Question: Does my porogen become unstable in the film before the silica gels?

I am planning a porous low-permittivity film made from a tetrafunctional silica sol, with f = 4 condensable groups on every silica unit, and a short polyether porogen. The porogen takes up the volume fraction v = 0.3 of the mixture. To model the blend I assume that one porogen chain fills the volume of N = 10 silica units, and I assume a Flory-Huggins interaction parameter χ = 0.4 between porogen and silica.

The sol condenses during the cure, so its clusters grow. Does the homogeneous mixture cross its spinodal before the gel point, and at what conversion? How short would the porogen have to be to avoid this? I would like a derivation in steps that I can work through myself.

Answer

Define

W = 1 / [(1 − v)(2χ − 1/(Nv))].

If W > 1, the spinodal is crossed at the conversion

p_s = (W − 1) / [1 + (f − 1)W],

which lies below the gel point p_g = 1/(f − 1). For your model blend p_s = 0.202 and p_g = 0.333, so the instability comes first. The six problems below derive this and then answer the question about porogen length.

Conventions and premises

• The conversion p is the fraction of the silica units' condensable groups that have reacted. Each bond uses up two groups. The functionality f is an integer of at least 3.
• One lattice site has the volume of one silica unit. A cluster of x units fills x sites, and a porogen chain fills N sites. The parameter χ is counted per site, in units of kT.
• All unreacted groups are equally reactive, groups react independently of each other, and clusters below the gel point contain no rings.
• The porogen does not react, and all its chains have the same length. Condensation by-products occupy no sites. Temperature, v and χ stay constant during the cure.
• Bonds neither form nor break while a composition fluctuation develops. The fluctuation moves existing clusters about.

PROBLEM 1. How large are the clusters?

(a) Find the weight-average cluster size X_w at conversion p, and the gel point.
(b) Find the number-average size X_n, and its value at the gel point.

Solution

(a) Let wₓ be the fraction of silica units that belong to clusters of x units. A unit picked at random lies in an x-cluster with probability wₓ, so the mean size of the cluster around it is Σ x wₓ. This is the weight average X_w.

Count that cluster outward from the chosen unit. The unit has f groups, and each has reacted with probability p, so it has fp neighbours on average. Each neighbour has already spent one group on the bond through which it was reached. Its other f − 1 groups lead to (f − 1)p further units on average. The mean size of every later generation is (f − 1)p times that of the one before it:

X_w = 1 + fp [1 + (f − 1)p + (f − 1)²p² + …].

The geometric series converges for (f − 1)p < 1, and then

X_w = 1 + fp / [1 − (f − 1)p] = (1 + p) / [1 − (f − 1)p].

X_w equals 1 at p = 0 and diverges at

p_g = 1/(f − 1),

which is the gel point.

(b) There are f groups per unit, of which fp have reacted, and they form fp/2 bonds per unit. Without rings, each new bond joins two separate clusters and lowers the number of clusters by one. The number of clusters per unit is therefore 1 − fp/2, and

X_n = 1 / (1 − fp/2).

At p = p_g this gives X_n = 2(f − 1)/(f − 2), a finite number. For f = 4 it is 3. The two averages thus behave quite differently at the gel point, and the next problem decides which of them controls stability.

PROBLEM 2. When is the homogeneous mixture unstable?

Let φₓ = (1 − v)wₓ be the volume fraction of x-clusters in the whole mixture. The Flory-Huggins free energy per site, in units of kT, is

F = (v/N) ln v + Σ (φₓ/x) ln φₓ + χ v(1 − v) + terms linear in v and φₓ.

(a) Find the condition for stability against small fluctuations.
(b) Which fluctuation goes unstable first?
(c) What would the condition be if all cluster sizes had to move in the same proportion?

Solution

(a) Divide a macroscopic sample into two equal halves. In one half, change the porogen fraction by d and the cluster fractions by aₓ. In the other half, change them by −d and −aₓ. Material is then conserved. All sites stay filled, so

Σ aₓ = −d.

The linear terms cancel between the halves. The energy of the interface grows with area, so its share per site vanishes for a macroscopic sample. To second order the mean free energy per site changes by Q/2, where

Q = d²/(Nv) + Σ aₓ²/(xφₓ) − 2χd².

The first two terms are the second derivatives of the logarithmic terms, and the third comes from the second derivative of χv(1 − v), which is −2χ.

The mixture is stable if Q > 0 for every nonzero fluctuation. For given d we therefore need the smallest possible value of the sum. The Cauchy-Schwarz inequality gives

(Σ aₓ)² ≤ [Σ aₓ²/(xφₓ)] · [Σ xφₓ].

The left side is d². The last factor is Σ xφₓ = (1 − v) Σ x wₓ = (1 − v)X_w. Hence

Σ aₓ²/(xφₓ) ≥ d² / [(1 − v)X_w],

and the smallest Q at given d is K d², with

K = 1/(Nv) + 1/[(1 − v)X_w] − 2χ.

If d = 0, then Q is a sum of squares with positive coefficients and cannot be negative. The mixture is therefore stable for K > 0 and unstable for K < 0. The spinodal is K = 0.

(b) Equality in the Cauchy-Schwarz step requires aₓ to be proportional to xφₓ. With the sum fixed at −d this means

aₓ = −d xφₓ / [(1 − v)X_w].

A finite sample contains finitely many cluster sizes, so all fractions stay positive when d is small enough. The relative change aₓ/φₓ is proportional to x. The first unstable fluctuation thus sorts the clusters by size: a half that gains porogen loses a larger share of its big clusters than of its small ones.

(c) If all sizes move in proportion, aₓ = −dφₓ/(1 − v). The sum becomes

Σ aₓ²/(xφₓ) = d²/(1 − v)² · Σ φₓ/x = d² / [(1 − v)X_n],

because Σ wₓ/x is the number of clusters per unit, 1/X_n. The number average would then replace the weight average in K. Since X_n ≤ X_w, this restricted fluctuation costs at least as much free energy as the sorted one. The true stability limit is set by X_w.

PROBLEM 3. At what conversion is the spinodal crossed?

Combine Problems 1 and 2, and show where the crossing lies relative to the gel point.

Solution

Multiply K by the positive number 1 − v:

(1 − v)K = 1/X_w − q, with q = (1 − v)(2χ − 1/(Nv)).

For q ≠ 0, q = 1/W. The cure changes 1/X_w and leaves q alone. From Problem 1,

1/X_w = [1 − (f − 1)p] / (1 + p).

Its derivative with respect to p is −f/(1 + p)², so it falls steadily from 1 at p = 0 to 0 at the gel point. Three cases follow.

• q ≥ 1, that is 0 < W ≤ 1. The unreacted sol is already on the spinodal or beyond it.
• 0 < q < 1, that is W > 1. The sol starts out stable, and 1/X_w passes through q exactly once before the gel point.
• q ≤ 0, that is 2χ ≤ 1/(Nv). The mixture stays stable at every conversion below the gel point.

In the second case the crossing condition is X_w = W:

1 + p = W − (f − 1)W p
p [1 + (f − 1)W] = W − 1
p_s = (W − 1) / [1 + (f − 1)W].

The distance to the gel point is

p_g − p_s = {[1 + (f − 1)W] − (f − 1)(W − 1)} / {(f − 1)[1 + (f − 1)W]}
= f / {(f − 1)[1 + (f − 1)W]}.

Every factor is positive, so p_s < p_g for every W > 1. The physical reason is visible in the condition X_w = W: the weight average has to reach a finite value to destabilise the mixture, and it passes through all finite values above 1 on its way to divergence.

PROBLEM 4. How do porogen length and loading shift the crossing?

(a) Find the direction in which p_s moves when N grows at fixed v and χ.
(b) Find the porogen length below which no crossing occurs before gelation.
(c) For 2χN > 1, find the loading v at which the spinodal is reached at the lowest conversion.

Solution

(a) Differentiating the result of Problem 3 gives

dp_s/dW = f / [1 + (f − 1)W]² > 0.

A longer porogen has a smaller 1/(Nv), so q is larger and W is smaller. Hence p_s falls as N grows. A longer chain has less mixing entropy per site to oppose the repulsion χ, so a less advanced matrix is enough to destabilise it.

(b) The third case of Problem 3 is q ≤ 0, which means

N ≤ 1/(2χv).

A porogen that satisfies this inequality stays on the stable side up to the gel point. Its own mixing entropy outweighs the repulsion, even when the contribution of the matrix clusters has dropped to zero.

(c) Write q as a function of v:

q = 2χ + 1/N − 2χv − 1/(Nv).

It is positive for 1/(2χN) < v < 1 and zero at both ends of that interval. Its derivative −2χ + 1/(Nv²) vanishes at

v* = 1/√(2χN),

and the second derivative −2/(Nv³) is negative, so this is the maximum. Inserting v* gives

q_max = 2χ + 1/N − 2√(2χ/N) = (√(2χ) − 1/√N)².

If q_max < 1, the unreacted sol is stable at every loading. The lowest spinodal conversion then occurs at v*. In terms of q the result of Problem 3 reads p_s = (1 − q)/(f − 1 + q), so this lowest value is

p_min = (1 − q_max) / (f − 1 + q_max).

PROBLEM 5. How much of the gel time has passed at the crossing?

Let the groups condense pairwise at constant temperature, with dp/dt = k(1 − p)² and p = 0 at t = 0. Find the ratio of the time t_s at the spinodal to the gel time t_g. Take t_g for a mixture that stays homogeneous.

Solution

Separating the variables gives

kt = ∫ dp′/(1 − p′)² from 0 to p = p/(1 − p).

At the gel point p_g/(1 − p_g) = 1/(f − 2), so kt_g = 1/(f − 2).

At the spinodal,

1 − p_s = [2 + (f − 2)W] / [1 + (f − 1)W],

so kt_s = (W − 1)/[2 + (f − 2)W]. The rate constant cancels in the ratio:

t_s/t_g = (f − 2)(W − 1) / [2 + (f − 2)W].

For f = 4 this simplifies to

t_s/t_g = (W − 1)/(W + 1).

Under this rate law, a change of cure temperature that alters k and leaves χ unchanged shifts both times by the same factor. It does not change their order.

PROBLEM 6. The tetrafunctional silica sol with a short polyether porogen

Use f = 4, v = 0.3, and the assumed values N = 10 and χ = 0.4.

(a) Is the blend stable before the cure, and at what conversion does it cross the spinodal?
(b) Does the sorting of clusters by size matter here?
(c) What fraction of the gel time has passed at the crossing?
(d) Which porogen lengths and loadings avoid the crossing?

Solution

(a) The porogen's entropy term is 1/(Nv) = 0.333, and the repulsion term is 2χ = 0.800. Their difference, multiplied by 1 − v, gives

q = 0.327, and W = 1/q = 3.06.

W is greater than 1, so the unreacted mixture is stable and the second case of Problem 3 applies:

p_s = (W − 1)/(1 + 3W) = 0.202
p_g = 1/3 = 0.333.

The spinodal is crossed before gelation. The curvature K of Problem 2 shows the same change of sign. It is K = 0.962 at p = 0, where X_w = 1, and it tends to −0.467 at the gel point, where the cluster term has vanished. At the crossing the clusters have a weight-average size of 3.06 silica units. Small oligomers are enough to make this model blend unstable.

(b) Yes. By Problem 2(c), a fluctuation that moves all cluster sizes in proportion becomes unstable when X_n exceeds W. By Problem 1(b), X_n grows to 3 at the gel point, and W = 3.06 is larger than that. Such a fluctuation would remain stable all the way to gelation. The instability found in (a) therefore depends on the larger clusters leaving the porogen-rich regions in greater proportion than the smaller ones. A calculation with the number average would have given the opposite answer to your question.

(c) From Problem 5,

t_s/t_g = (W − 1)/(W + 1) = 0.508.

The remaining fraction of the gel time, 0.492, is the interval in which the sol is unstable and has not yet gelled.

(d) At your loading, Problem 4(b) gives the longest porogen that stays stable up to the gel point:

N = 1/(2χv) = 4.17.

A porogen with an assumed length of N = 4 and the same χ satisfies this condition. Its q is −0.0233, which is negative, so it does not cross the spinodal before gelation.

Going the other way, lengthening the porogen brings the crossing forward, but there is a limit. As N → ∞ at fixed v and χ, W tends to 1/[2χ(1 − v)] = 1.79 and p_s tends to 0.124. Since this limiting W is still greater than 1, the unreacted blend is stable for every porogen length at your loading.

Problem 6(d) is illustrated here by the spinodal conversion p_s as a function of the porogen length N, with f = 4, v = 0.3 and χ = 0.4 held fixed. The curve leaves the gel point at N = 4.17, the left edge of the plot, falls steeply at first and then flattens towards the long-chain limit 0.124. Between the curve and the gel-point line the sol is unstable but not yet gelled; at N = 10 this interval begins at p_s = 0.202.

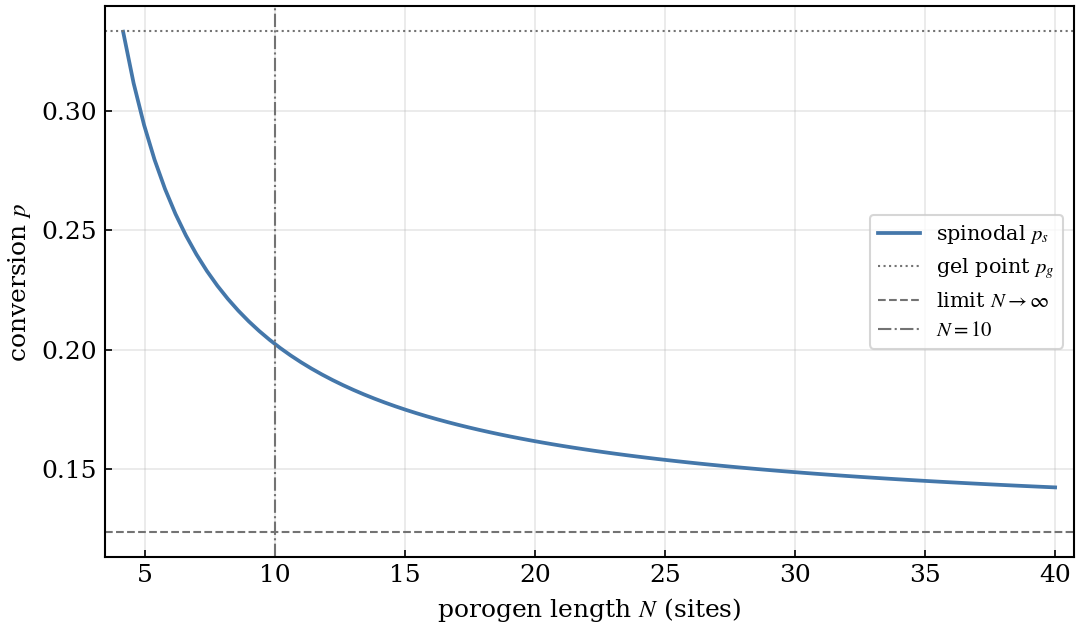

If you keep N = 10 and change the loading instead, the crossing disappears for

v ≤ 1/(2χN) = 0.125.

The lowest spinodal conversion, p_min = 0.200, occurs at v* = 0.354. Here q_max = 0.334, which is below 1, so the unreacted sol is stable at every loading.

At the same χ, you can avoid the crossing in the model by changing either the porogen length or the loading alone. To keep the loading of 0.3, shorten the porogen to N ≤ 4.17 . To keep the porogen, reduce its loading to v ≤ 0.125. In both cases the product Nv is brought down to 1/(2χ) = 1.25, and the mixture reaches the gel point without crossing its spinodal.